Dear colleague,

I take a chain of two or more identical groups at fixed positions, numbered $n=1,\dots,N$. Each group has one harmonic vibration with quantum $E_0$, and its dipole moment changes linearly with the coordinate of that vibration. I treat these changes as point dipoles in vacuum, all parallel to one unit vector $\mathbf e$, and I use SI units. The chain starts in its vibrational ground state and is much shorter than the wavelength of your infrared light, so the light couples to the sum of the dipoles. By the *strength* of a line I mean the squared modulus of its transition moment, and by its wavenumber I mean $\tilde\nu=E/hc$.

## Problem 1. The coupling between neighbours

Give group $n$ the ladder operators $a_n$ and $a_n^\dagger$, the dimensionless coordinate $q_n=(a_n+a_n^\dagger)/\sqrt2$ and the conjugate momentum $p_n$, with $[q_n,p_n]=i$. The vibrational part of its dipole is

$$\hat{\boldsymbol\mu}_n=\mu_{01}\,(a_n+a_n^\dagger)\,\mathbf e ,$$

where $\mu_{01}>0$ is the transition moment of an isolated group. This fixes the sign of every coordinate: positive $q_n$ means a dipole along $+\mathbf e$. Neighbours are a distance $r$ apart, and the line joining them makes an angle $\theta$ with $\mathbf e$. Keeping nearest neighbours, find the Hamiltonian matrix for one vibrational quantum.

**Solution.** Two point dipoles separated along the unit vector $\mathbf u$ have the electrostatic energy

$$V=\frac{\hat{\boldsymbol\mu}_1\cdot\hat{\boldsymbol\mu}_2-3(\hat{\boldsymbol\mu}_1\cdot\mathbf u)(\hat{\boldsymbol\mu}_2\cdot\mathbf u)}{4\pi\varepsilon_0r^3}.$$

With $(\mathbf e\cdot\mathbf u)^2=\cos^2\theta$ this becomes $V=J_{\rm dip}(a_1+a_1^\dagger)(a_2+a_2^\dagger)$, where

$$J_{\rm dip}=\frac{\mu_{01}^2\,(1-3\cos^2\theta)}{4\pi\varepsilon_0r^3}.\tag{1}$$

The coupling is negative for dipoles head to tail, positive for dipoles side by side, and zero at $\cos^2\theta=1/3$.

A force constant that links neighbouring coordinates through the bonds adds a term of the same form, which I write $J_{\rm b}(a_n+a_n^\dagger)(a_{n+1}+a_{n+1}^\dagger)$. I therefore carry the sum $J=J_{\rm dip}+J_{\rm b}$, taken to be nonzero, and you recover pure transition-dipole coupling by setting $J_{\rm b}=0$. The chain has

$$H=\frac{E_0}{2}\sum_{n=1}^{N}(p_n^2+q_n^2)+J\sum_{n=1}^{N-1}2q_nq_{n+1}.\tag{2}$$

Each coupling term contains $a_n^\dagger a_{n+1}$ and its adjoint, which move a quantum, and $a_na_{n+1}$ and its adjoint, which change the number of quanta by two. The *exciton model* assumes $|J|\ll E_0$ and drops the second pair. Let $|n\rangle$ be the state with one quantum on group $n$, and measure energies from the ground state $|0\rangle$. The nonzero matrix elements are then

$$\langle n|H|n\rangle=E_0,\qquad\langle n|H|n+1\rangle=\langle n+1|H|n\rangle=J.$$

## Problem 2. The band of a finite chain

Find the energies and normalised eigenvectors of this matrix, and the width of the band.

**Solution.** For a state $\sum_n c_n|n\rangle$ the eigenvalue equation is

$$J(c_{n-1}+c_{n+1})=(E-E_0)\,c_n .$$

It covers the two end groups as well if we set $c_0=c_{N+1}=0$. The trial form $c_n\propto\sin n\varphi$ meets the first condition. Because $\sin(n-1)\varphi+\sin(n+1)\varphi=2\cos\varphi\,\sin n\varphi$, it solves the equation with $E=E_0+2J\cos\varphi$. The second condition requires $\sin(N+1)\varphi=0$, so

$$E_k=E_0+2J\cos\varphi_k,\qquad\varphi_k=\frac{k\pi}{N+1},\qquad k=1,\dots,N.\tag{3}$$

These $N$ energies are distinct, so we have found all the levels, and their eigenvectors are orthogonal.

For the normalisation, write $\sin^2n\varphi_k=(1-\cos2n\varphi_k)/2$ and sum from $n=0$ to $N$. The cosines are the real parts of a geometric series with ratio $e^{2i\varphi_k}\ne1$, whose $(N+1)$th power is 1, so they sum to zero. This leaves $(N+1)/2$, and

$$c_n^{(k)}=\sqrt{\frac{2}{N+1}}\,\sin n\varphi_k .\tag{4}$$

The distance between the outermost levels is $4|J|\cos[\pi/(N+1)]$, which grows from $2|J|$ for two groups towards $4|J|$ for a long chain. The state $k=1$ has all its dipoles in phase. It lies at the bottom of the band for $J<0$ and at the top for $J>0$.

If you prefer coordinates with the sign of every second group reversed, $J$ changes sign and the dipoles alternate. Since $(-1)^{n+1}\sin n\varphi_k=\sin n\varphi_{N+1-k}$, my level $k$ then carries the label $N+1-k$ in your scheme.

## Problem 3. The infrared strengths

Find the strength $S_k$ of the transition from the ground state to level $k$.

**Solution.** The total dipole $\hat{\mathbf M}=\sum_n\hat{\boldsymbol\mu}_n$ has $\langle n|\hat{\mathbf M}|0\rangle=\mu_{01}\mathbf e$ for every group. Each transition is therefore polarised along $\mathbf e$, with

$$S_k=\mu_{01}^2\Big(\sum_{n=1}^Nc_n^{(k)}\Big)^2 .$$

The identity

$$2\sin\frac\varphi2\,\sin n\varphi=\cos\left(n-\tfrac12\right)\varphi-\cos\left(n+\tfrac12\right)\varphi$$

makes the sum telescope:

$$\sum_{n=1}^N\sin n\varphi=\frac{\cos(\varphi/2)-\cos\left(N+\tfrac12\right)\varphi}{2\sin(\varphi/2)} .$$

At $\varphi=\varphi_k$ we have $(N+\tfrac12)\varphi_k=k\pi-\varphi_k/2$, so the second cosine equals $(-1)^k\cos(\varphi_k/2)$. The sum is $\cot(\varphi_k/2)$ for odd $k$ and zero for even $k$. With the normalisation in (4),

$$S_k=\begin{cases}\mu_{01}^2\,\dfrac{2}{N+1}\,\cot^2\dfrac{k\pi}{2(N+1)},&k\text{ odd},\\ 0,&k\text{ even}.\end{cases}\tag{5}$$

The spectrum is thus a progression of $\lceil N/2\rceil$ lines. Their strengths fall as $k$ rises, because the cotangent decreases between $0$ and $\pi/2$. For two groups, equation (5) gives $S_1=\tfrac23\mu_{01}^2\cot^2(\pi/6)=2\mu_{01}^2$ and $S_2=0$: the in-phase combination takes the strength of both groups.

## Problem 4. The share of the first line

Show that the coupling conserves the total strength. Then find the fraction $f_k$ of that total in each line, and its limit for a long chain.

**Solution.** The eigenvectors form an orthonormal basis of the one-quantum states. The squared length of the vector $\mathbf e\cdot\hat{\mathbf M}|0\rangle=\mu_{01}\sum_n|n\rangle$ is the same in that basis as in the basis of single groups, so

$$\sum_{k=1}^NS_k=N\mu_{01}^2 .\tag{6}$$

For odd $k$ the fraction is

$$f_k=\frac{S_k}{N\mu_{01}^2}=\frac{2}{N(N+1)}\cot^2\frac{k\pi}{2(N+1)},\tag{7}$$

which contains neither $J$ nor $\mu_{01}$. Hold $k$ fixed, let $N$ grow, and use $\cot^2x=x^{-2}-\tfrac23+O(x^2)$:

$$f_k=\frac{8}{\pi^2k^2}\Big(1+\frac1N\Big)+O(N^{-2}).$$

The first line therefore carries a fraction tending to $8/\pi^2$, or 81.1 percent, of the total $N\mu_{01}^2$. The lines $k=3$ and $k=5$ tend to $1/9$ and $1/25$ of its strength. Since the sum of $1/k^2$ over odd $k$ is $\pi^2/8$, the limiting fractions add up to one.

You can read $f_1$ as the squared overlap of two normalised patterns: the uniform one that the light excites, and the half sine wave of the state $k=1$. The sine wave falls off towards both ends however long the chain is, which keeps the limit below one.

## Problem 5. The terms that change the number of quanta

Solve (2) without dropping any term. What happens to the positions, the strengths and the band areas?

**Solution.** Introduce $Q_k=\sum_nc_n^{(k)}q_n$ and $P_k=\sum_nc_n^{(k)}p_n$. This transformation is orthogonal, so it preserves the commutators and the sums of squares, and by Problem 2 it diagonalises the coupling:

$$H=\frac12\sum_k\left[E_0P_k^2+(E_0+4J\cos\varphi_k)\,Q_k^2\right].$$

For $4|J|<E_0$ every term is a stable oscillator, with quantum

$$\mathcal E_k=\sqrt{E_0^2+4JE_0\cos\varphi_k}=\sqrt{E_0(2E_k-E_0)} .\tag{8}$$

Squaring gives $E_k^2-\mathcal E_k^2=(E_k-E_0)^2$. The exciton energy therefore exceeds $\mathcal E_k$ by $(E_k-E_0)^2/(E_k+\mathcal E_k)$, which is of second order in $J$.

The squared matrix element of $Q_k$ between the ground state and the first excited state is $E_0/(2\mathcal E_k)$. Since $\hat{\mathbf M}=\mu_{01}\mathbf e\sum_n\sqrt{2}q_n$, the strength becomes $S_kE_0/\mathcal E_k$, and the even levels stay dark.

By the golden rule for weak light, the absorption cross-section integrated over wavenumber is proportional to the transition energy times the strength. That product is $E_0S_k$, and all lines share one polarisation. You can therefore read $f_k$ directly as the share of line $k$ in the total band area.

These steps used the orthogonality of the eigenvectors and not their sine form. The last form of (8) and the statement about areas thus hold for any real symmetric set of couplings between different groups, provided $2E_k>E_0$ for every level.

## Problem 6. From a straight chain to a zigzag

Model an all-trans alkane as a planar zigzag of $m$ carbon atoms with bond length $r$ and an assumed tetrahedral bond angle $\gamma$, so that $\cos\gamma=-1/3$. The oscillators are the wagging vibrations of the $N=m-2$ methylene groups, and the two methyl groups are assumed to take no part. In a wag the two hydrogens of a group swing together along the chain axis. I assume that the transition dipole points along that axis and sits on the carbon atom. Find the dipole coupling between groups $s$ places apart, and decide whether the dark levels survive when all pairs are coupled.

**Solution.** Every bond makes the same angle with the axis, given by $\cos\theta=\sin(\gamma/2)$. Hence $\cos^2\theta=(1-\cos\gamma)/2=2/3$, and (1) gives

$$J_{\rm dip}=-\frac{\mu_{01}^2}{4\pi\varepsilon_0r^3}.\tag{9}$$

All neighbouring pairs have this coupling and all dipoles are parallel, so Problems 2 to 5 apply to the zigzag unchanged.

Groups $s$ places apart are separated by $sr\sqrt{2/3}$ along the axis. Across the axis they are separated by $r/\sqrt3$ for odd $s$ and by zero for even $s$. Put $\sigma_s=1$ for odd $s$ and $\sigma_s=0$ for even $s$. Their distance and angle then obey

$$r_s^2=\frac{2s^2+\sigma_s}{3}\,r^2,\qquad\cos^2\theta_s=\frac{2s^2}{2s^2+\sigma_s},$$

and (1), with these in place of $r$ and $\theta$, gives

$$J_s=J_{\rm dip}\,\frac{3^{3/2}\,(4s^2-\sigma_s)}{(2s^2+\sigma_s)^{5/2}} .\tag{10}$$

The ratio $J_s/J_{\rm dip}$ is 0.459 for second neighbours and 0.116 for third neighbours. The nearest-neighbour premise behind (3) thus omits a second-neighbour term that is more than two fifths of $J_{\rm dip}$.

With all pairs included, the matrix element between groups $n$ and $n'$ still depends on $|n-n'|$ alone. The matrix commutes with the reversal $n\to N+1-n$, so its eigenvectors can be chosen symmetric or antisymmetric under it. There are $\lfloor N/2\rfloor$ antisymmetric ones, and their components cancel in pairs in the transition moment. That many levels remain dark, whatever the range of the coupling.

## Problem 7. The wagging progressions from C10 to C20

Take as assumed parameters $\tilde\nu_0=E_0/hc=$ 1300 cm$^{-1}$, $\mu_{01}=$ 0.05 D and $r=$ 0.15 nm, the same for every chain length. Model A has transition-dipole coupling alone. Model B adds an assumed through-bond coupling $J_{\rm b}/hc=$ −40 cm$^{-1}$. Find the progressions in the nearest-neighbour exciton model. All the numbers that follow belong to these two models and are not measured properties of alkanes.

**Solution.** Equation (9) gives $J/hc=$ −3.73 cm$^{-1}$ in model A, and adding the bond term gives −43.7 cm$^{-1}$ in model B. Both couplings are negative, so the strong line $k=1$ lies at the low-wavenumber end and the weaker lines run upwards from it. Equations (3) and (7) give the following values for the even carbon numbers, with wavenumbers in cm$^{-1}$.

| Chain | $N$ | Allowed lines | $\tilde\nu_1$, A | $\tilde\nu_3$, A | $\tilde\nu_1$, B | $\tilde\nu_3$, B | $f_1$ (%) |
|---|---|---|---|---|---|---|---|
| C10 | 8 | 4 | 1293.0 | 1296.3 | 1217.8 | 1256.3 | 89.3 |
| C12 | 10 | 5 | 1292.8 | 1295.1 | 1216.1 | 1242.7 | 88.0 |
| C14 | 12 | 6 | 1292.8 | 1294.4 | 1215.1 | 1234.5 | 87.0 |
| C16 | 14 | 7 | 1292.7 | 1294.0 | 1214.5 | 1229.2 | 86.2 |
| C18 | 16 | 8 | 1292.7 | 1293.7 | 1214.0 | 1225.6 | 85.6 |
| C20 | 18 | 9 | 1292.6 | 1293.4 | 1213.7 | 1223.1 | 85.2 |

Every two added carbons bring one more allowed line. For the even carbon numbers the top level $k=N$ is dark, while for the odd ones, C11 to C19, it is allowed. The share of the first line is the same in both models, and at C20 it is still above its limit $8/\pi^2$.

As $N$ grows from C10 to C20, the first four allowed lines of model B follow the curves below, which I draw from (3) with $\tilde\nu_0=$ 1300 cm$^{-1}$ and $J/hc=$ −43.7 cm$^{-1}$ held fixed; only whole values of $N$ stand for chains. The strong line $k=1$ hardly moves, since it already lies close to the long-chain band edge $\tilde\nu_0+2J/hc=$ 1212.5 cm$^{-1}$. The weaker lines descend towards it, so you see the progression crowd together at its low-wavenumber end.

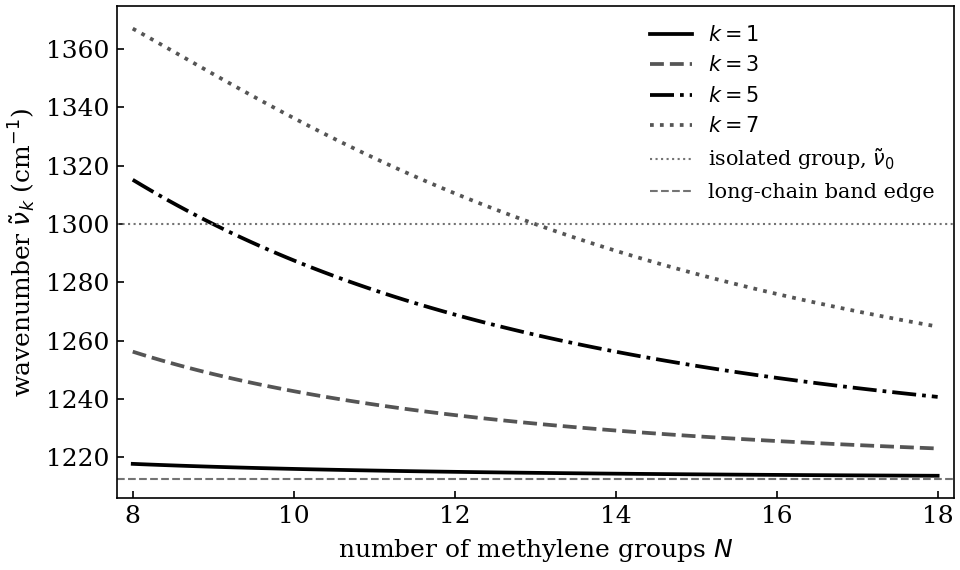

The complete progressions of the shortest and the longest chain in model B are these, again with wavenumbers in cm$^{-1}$.

| $k$ | $\tilde\nu_k$, C10 | $f_k$ (%), C10 | $\tilde\nu_k$, C20 | $f_k$ (%), C20 |
|---|---|---|---|---|
| 1 | 1217.8 | 89.3 | 1213.7 | 85.2 |
| 3 | 1256.3 | 8.33 | 1223.1 | 9.12 |
| 5 | 1315.2 | 1.96 | 1240.8 | 3.04 |
| 7 | 1367.0 | 0.368 | 1264.9 | 1.37 |
| 9 | | | 1292.8 | 0.690 |
| 11 | | | 1321.5 | 0.354 |
| 13 | | | 1347.8 | 0.171 |
| 15 | | | 1369.0 | 0.0689 |
| 17 | | | 1382.7 | 0.0163 |

Model A has the same fractions, with every displacement from $\tilde\nu_0$ divided by 11.7. The band of C20, dark levels included, is 14.7 cm$^{-1}$ wide in model A and 173 cm$^{-1}$ wide in model B.

## Problem 8. From a progression back to the couplings

Suppose your lines for C10 to C20 obey (3) and (5). How do you recover $E_0$ and $J$, and how do you separate the dipole coupling from the bond coupling?

**Solution.** Plot the energy of each line against $2\cos[k\pi/(N+1)]$, with $k=1,3,5,\dots$ assigned in order of falling strength. By (3), the points of all chains lie on one straight line with intercept $E_0$ and slope $J$. Lines with equal $k/(N+1)$ coincide. For example, $k=3$ of C10 and $k=5$ of C16 both have $\varphi_k=\pi/3$ and lie at $E_0+J$, which is 1256.3 cm$^{-1}$ in model B.

The first two allowed lines of a single chain also suffice. From $\cos\varphi-\cos3\varphi=2\sin\varphi\sin2\varphi$ you obtain

$$J=\frac{E_1-E_3}{4\sin\varphi_1\sin2\varphi_1},\qquad E_0=E_1-2J\cos\varphi_1 .$$

For long chains the gap $|E_3-E_1|$ thus approaches $8\pi^2|J|/(N+1)^2$. In model B it shrinks from 38.5 cm$^{-1}$ at C10 to 9.35 cm$^{-1}$ at C20.

The positions depend on the sum $J_{\rm dip}+J_{\rm b}$, and the fractions depend on neither term, so these data cannot separate the two. The absolute strength can: (6) gives $\mu_{01}$, equation (9) then gives $J_{\rm dip}$ for a known $r$, and the remainder is $J_{\rm b}$. To reproduce the positions of model B with dipole coupling alone, you would need $\mu_{01}=$ 0.171 D, and the total strength would be 11.7 times that of model B.

## Problem 9. The omitted terms in C20

For C20, restore first the distant dipole pairs and then the terms that change the number of quanta. How far does the strong line move, and what share does it keep?

**Solution.** I fill the $N\times N$ matrix with $E_0$ on the diagonal and $J_s$ from (10) at distance $s$ from it, adding $J_{\rm b}$ at $s=1$ in model B. Numerical diagonalisation gives the lowest energy and its normalised eigenvector, whose share is $f_1=(\sum_nc_n)^2/N$. The last form of (8) then restores the number-changing terms, leaving the eigenvector and the share of the band area as they are. Wavenumbers are in cm$^{-1}$.

| Treatment | $\tilde\nu_1$, A | $f_1$ (%), A | $\tilde\nu_1$, B | $f_1$ (%), B |
|---|---|---|---|---|
| Nearest neighbours, exciton model | 1292.64 | 85.2 | 1213.73 | 85.2 |
| All pairs, exciton model | 1287.93 | 89.7 | 1209.04 | 86.4 |
| All pairs, number-changing terms kept | 1287.87 | 89.7 | 1205.61 | 86.4 |

The distant pairs multiply the displacement of the strong line from $\tilde\nu_0$ by 1.64 in model A and by 1.05 in model B. Equation (3) thus misses more than a third of the all-pairs displacement when the coupling is purely dipolar, and less than a tenth with the assumed bond coupling. The number-changing terms lower the line by a further 0.057 cm$^{-1}$ in model A and 3.4 cm$^{-1}$ in model B. With both corrections included, nine of the eighteen wagging levels of the model C20 chain remain dark, and in either model you will find more than four fifths of the band area in the lowest line.